**Question.** I take Ce⁴⁺/Ce³⁺ in acid sulfate as a model couple and change one condition at a time. Which way does the formal potential $E^{0\prime}$ move, and how far?

**Premises.** For O + e⁻ → R ($n=1$), O is Ce⁴⁺, R is Ce³⁺ and L is free SO₄²⁻. Cerium is a trace, only sulfate binds it, and each ion takes at most two sulfates. Potentials refer to the standard hydrogen electrode, without junction potentials. Concentrations and $I$ are divided by 1 mol/L. $E^{0\prime}$ is the potential at equal total concentrations $c_O=c_R$.

Since $c_M=\alpha_M[M]$ with $\alpha_M=1+\beta_{M1}[L]+\beta_{M2}[L]^2$, the Nernst equation gives

$$E^{0\prime}=E^0+\frac{RT}{F}\ln\frac{\gamma_O}{\gamma_R}-\frac{RT}{F}\ln\frac{\alpha_O}{\alpha_R}.$$

The $\beta$ are concentration constants at the prevailing $I$. For every ion I assume $\log_{10}\gamma=-Az^2\sqrt I/(1+\sqrt I)$, with assumed $A$ = 0.51.

**Start.** $T$ = 298.15 K, $I$ = 1, total sulfate 0.03, $[\mathrm{H^+}]$ = 0.1. The assumed acid constant of HSO₄⁻ is $K_a$ = 0.05, so $[L]=c_SK_a/(K_a+[\mathrm{H^+}])$ = 0.0100, where $c_S$ is total sulfate. Assumed stepwise constants are 10⁴ and 10³ for Ce⁴⁺, 100 and 10 for Ce³⁺; $\beta_{M2}$ is their product.

## Reasoning first

**1. Tenfold total sulfate, fixed $[\mathrm{H^+}]$ and $I$.** $[L]$ rises tenfold. With $\bar n_M=d\ln\alpha_M/d\ln[L]$, the mean number of bound sulfates,

$$\frac{dE^{0\prime}}{d\ln[L]}=-\frac{RT}{F}(\bar n_O-\bar n_R).$$

Both stepwise constants are larger for Ce⁴⁺, which makes $\bar n_O>\bar n_R$ at every $[L]>0$. So I predict a fall. The difference is 1.34 at the start and 0.562 at the end; their mean predicts −56.1 mV.

**2. $[\mathrm{H^+}]$ raised to 0.3, fixed total sulfate and $I$.** Protonation lowers $[L]$ to 0.00429, so the potential rises. The starting slope predicts 29.1 mV.

**3. $I$ lowered to 0.25.** Without sulfate, the medium term is

$$-\frac{RT}{F}\ln10\,A\,(4^2-3^2)\frac{\sqrt I}{1+\sqrt I},$$

so I predict a rise.

With $[L]$ held at its starting value, the $\beta$ change too:

$$\beta_{Mj}=\beta_{Mj}^{\circ}\,\frac{\gamma_M\gamma_L^j}{\gamma_{ML_j}}.$$

At the lower $I$ the most abundant forms give Ce(SO₄)₂ + e⁻ → CeSO₄⁺ + SO₄²⁻. The sum of $z^2$ over ions grows from 0 to 5, instead of falling from 16 to 9. I therefore predict the opposite sign, and −25.1 mV from this reaction alone.

**4. $[L]\to\infty$, with $I$ and all constants formally fixed.** Now $\alpha_O/\alpha_R\to\beta_{O2}/\beta_{R2}$. The fall must level off, with a total complexation shift of $-(RT/F)\ln(\beta_{O2}/\beta_{R2})$.

## Then the calculation

I insert the full $\alpha_M$, and in change 3 the corrected $\beta$.

| Change from the start | Shift of $E^{0\prime}$ / mV |
|---|---|
| 1. Tenfold sulfate | −56.9 |
| 2. More acid | 30.9 |
| 3a. Lower $I$, sulfate absent before and after | 35.2 |
| 3b. Lower $I$, sulfate present | −35.2 |
| 4. Unlimited free sulfate | −75.7 |

All the signs agree with the reasoning. In 3b the fall exceeds my one-reaction estimate: some Ce³⁺ is bare, and its formation releases two sulfates, which raises the sum of $z^2$ to 17.

For change 4, the complexation shift is already −161 mV at the start and ends at −237 mV. After change 1, further sulfate can lower the model's potential by 18.8 mV at most.

The potential falls throughout as free sulfate increases, but the curve flattens towards the limit at −237 mV. Plotted is the complexation shift $-(RT/F)\ln(\alpha_O/\alpha_R)$ against $[L]$, with $T$ = 298.15 K, $I$ = 1 and all constants held fixed. The vertical lines mark the start and the free sulfate reached in changes 1 and 2.

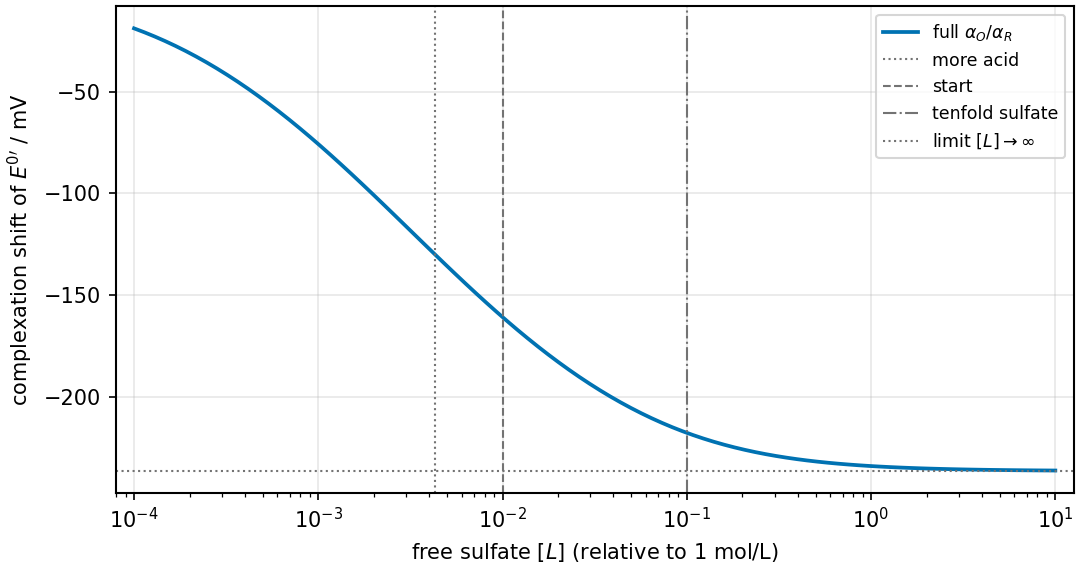

